# Equal-bond model of the internal-strain response of wurtzite GaN

## Statement

Let $a$ and $c$ be the wurtzite lattice constants and let $uc$ be the length of the Ga–N bond parallel to the $c$ axis. If axial strain, or equal strain along both in-plane axes, leaves all four bonds of an atom equal in length, then

$$u=\frac14+\frac{a^2}{3c^2}.$$

At the ideal ratio $c/a=\sqrt{8/3}$ this gives $u=3/8$ and $\partial u/\partial\epsilon_3=-1/4$. The internal-strain parts of the piezoelectric coefficients are

$$e_{33}^{\rm int}=\frac{8\,q\,Z^*}{3\sqrt3\,c^2},\qquad e_{31}^{\rm int}=-\frac12\,e_{33}^{\rm int}.$$

**Conventions.** The $+c$ direction runs from Ga to N along the axial bond. $q$ is the elementary charge, and $+Z^*$ and $-Z^*$ are the axial Born charges of Ga and N. Strain is positive in extension, $\epsilon_1$ and $\epsilon_2$ lie in the basal plane, and shear strains are zero. The macroscopic electric field is zero. The internal-strain part of the polarisation is the part caused by the change of $u$:

$$P_3^{\rm int}=e_{31}^{\rm int}(\epsilon_1+\epsilon_2)+e_{33}^{\rm int}\epsilon_3 .$$

**Premises.** The response is of first order in strain, and $Z^*$ is held constant.

## Question

A GaN model crystal with ideal $c/a$ is stretched along $c$ by $\epsilon=$ 0.2 %, with its in-plane dimensions clamped. This is the reference case R. How do the sign and size of $P_3^{\rm int}$ respond to each of the following changes, made one at a time?

- **A.** The strain $\epsilon$ is applied along both in-plane axes instead, with $c$ clamped.
- **B.** The strain $\epsilon$ is applied along one in-plane axis, with the other axis and $c$ clamped.
- **C.** The strain $\epsilon$ is applied along all three axes.
- **D.** The strain $\epsilon$ is applied along both in-plane axes, and $c$ is free of stress.
- **E.** The load is that of R, but the unstrained crystal has $c/a=$ 1.62, reached by a shorter $c$ at the same $a$.
- **F.** The load is that of R, but the same $c/a$ is reached by a larger $a$ at the same $c$.

## Prediction by reasoning

**R: positive.** At fixed $u$, stretching $c$ lengthens the axial bond by the full strain. The other three bonds are inclined, so they lengthen by a smaller fraction. Equality is restored if $u$ falls, which moves N towards $-c$ relative to Ga. Negative charge moving towards $-c$ gives a positive polarisation.

**A: reversed, same size.** $u$ depends on the ratio $a/c$ alone. To first order, stretching $a$ raises this ratio by the fraction by which stretching $c$ lowers it.

**B: reversed, half the size.** The two in-plane axes contribute equally to A, and one of them is now clamped.

**C: zero.** The ratio $a/c$ does not change, so $u$ does not change.

**D: reversed, larger than A.** With a positive elastic constant $C_{13}$, the free $c$ axis contracts when the plane is stretched. This raises $a/c$ further, so the contraction adds to the effect of A.

**E: same sign, larger than R.** The response of $u$ varies as $a^2/c^2$. The polarisation per change of $u$ varies as $1/a^2$. Their product varies as $1/c^2$ and grows when $c$ is shortened.

**F: unchanged.** The larger $a$ strengthens the response of $u$, but it spreads the dipoles over a larger basal area. The two factors of $a^2$ cancel.

## Proof

**Bond lengths.** The axial bond has length $uc$. Each of the three inclined bonds has the horizontal component $a/\sqrt3$ and the vertical component $(1/2-u)c$. Equality requires

$$u^2c^2=\frac{a^2}{3}+\left(\frac12-u\right)^2c^2 .$$

The terms $u^2c^2$ cancel, which leaves $uc^2=a^2/3+c^2/4$. Division by $c^2$ gives the stated $u$.

**Axial and biaxial strain.** Replace $c$ by $c(1+\epsilon_3)$ and $a$ by $a(1+\epsilon_\parallel)$, where $\epsilon_1=\epsilon_2=\epsilon_\parallel$. Differentiation at zero strain gives

$$\frac{\partial u}{\partial\epsilon_3}=-\frac{2a^2}{3c^2},\qquad \frac{\partial u}{\partial\epsilon_\parallel}=+\frac{2a^2}{3c^2}.$$

At $c^2/a^2=8/3$ these are $-1/4$ and $+1/4$.

**One in-plane strain.** A strain $\epsilon_1$ alone makes the inclined bonds unequal, so its effect follows from symmetry. The linear response of $P_3$ is the same for a strain and for that strain rotated by 120° or 240° about $c$. It therefore equals the response to the mean of the three strains. With $\mathsf R$ the rotation by 120° in the plane and $\mathsf E={\rm diag}(\epsilon_1,0)$,

$$\frac13\left(\mathsf E+\mathsf R\mathsf E\mathsf R^{T}+\mathsf R^{T}\mathsf E\mathsf R\right)=\frac{\epsilon_1}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$

This is a biaxial strain $\epsilon_\parallel=\epsilon_1/2$. The coefficient for one in-plane strain is thus half the biaxial coefficient.

**Polarisation.** The cell has volume $\sqrt3a^2c/2$ and contains two Ga–N pairs. A change $\delta u$ moves each N by $c\,\delta u$ relative to Ga, so

$$P_3^{\rm int}=-\frac{2qZ^*c\,\delta u}{\sqrt3a^2c/2}=-\frac{4qZ^*}{\sqrt3a^2}\,\delta u .$$

Inserting $\delta u=-(2a^2/3c^2)\epsilon_3$ gives the stated $e_{33}^{\rm int}$. The biaxial coefficient is its negative, and half of that is $e_{31}^{\rm int}=-e_{33}^{\rm int}/2$. The ratio $-1/2$ holds for every $c/a$ at which the bonds start equal and obey the stated condition.

**Free $c$ axis.** In case D the axial stress vanishes:

$$2C_{13}\epsilon+C_{33}\epsilon_3=0,\qquad \epsilon_3=-\frac{2C_{13}}{C_{33}}\epsilon .$$

Hence

$$P_3^{\rm int}=2e_{31}^{\rm int}\epsilon+e_{33}^{\rm int}\epsilon_3=-e_{33}^{\rm int}\epsilon\left(1+\frac{2C_{13}}{C_{33}}\right).$$

## Calculation

The model uses the assumed values $a=$ 0.32 nm, $Z^*=$ 2.7 and $C_{13}=$ 100 GPa. The compiled value $C_{33}=$ 398 GPa is taken from Oses 2018. The ideal ratio then gives $c=$ 0.523 nm, and the coefficients of the reference crystal are

- $e_{33}^{\rm int}=$ 2.44 C/m²
- $e_{31}^{\rm int}=$ −1.22 C/m²

In case D the free axis takes the strain $\epsilon_3=$ −0.101 %. In cases E and F the slope $\partial u/\partial\epsilon_3$ changes from $-1/4$ to −0.2540.

| Case | Expression for $P_3^{\rm int}$ | Value in C/m² | Ratio to R |
|---|---|---:|---:|
| R | $e_{33}^{\rm int}\epsilon$ | 0.00488 | 1 |
| A | $2e_{31}^{\rm int}\epsilon$ | −0.00488 | −1 |
| B | $e_{31}^{\rm int}\epsilon$ | −0.00244 | −1/2 |
| C | $(2e_{31}^{\rm int}+e_{33}^{\rm int})\epsilon$ | 0 | 0 |
| D | $-e_{33}^{\rm int}\epsilon(1+2C_{13}/C_{33})$ | −0.00733 | −1.50 |
| E | $e_{33}^{\rm int}\epsilon$ with the shorter $c$ | 0.00496 | 1.016 |
| F | $e_{33}^{\rm int}\epsilon$ with the larger $a$ | 0.00488 | 1 |

The calculation confirms each predicted sign and order of size. The values are those of the equal-bond model with the assumed parameters, and they give the internal-strain part of the polarisation.

The polarisation grows as $c/a$ is lowered by shortening $c$, but it stays constant when $c/a$ is lowered by enlarging $a$. The two curves show $P_3^{\rm int}$ relative to case R against the unstrained $c/a$, under the load of R with $\epsilon=$ 0.2 % and $Z^*=$ 2.7. Curve E holds $a=$ 0.32 nm fixed, curve F holds $c=$ 0.523 nm fixed, and they meet at the ideal ratio.

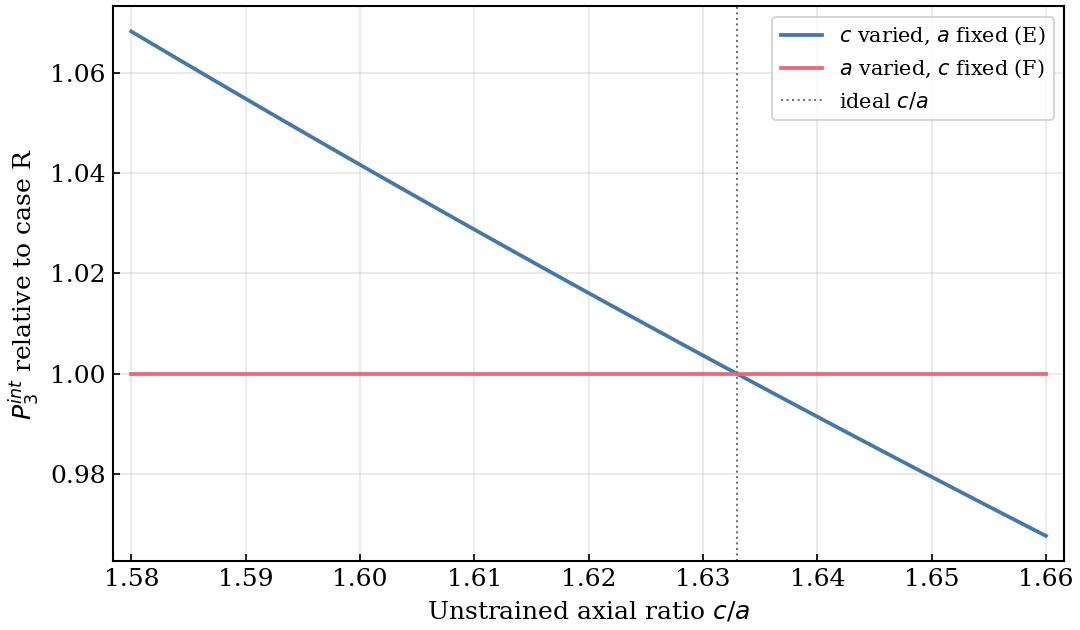

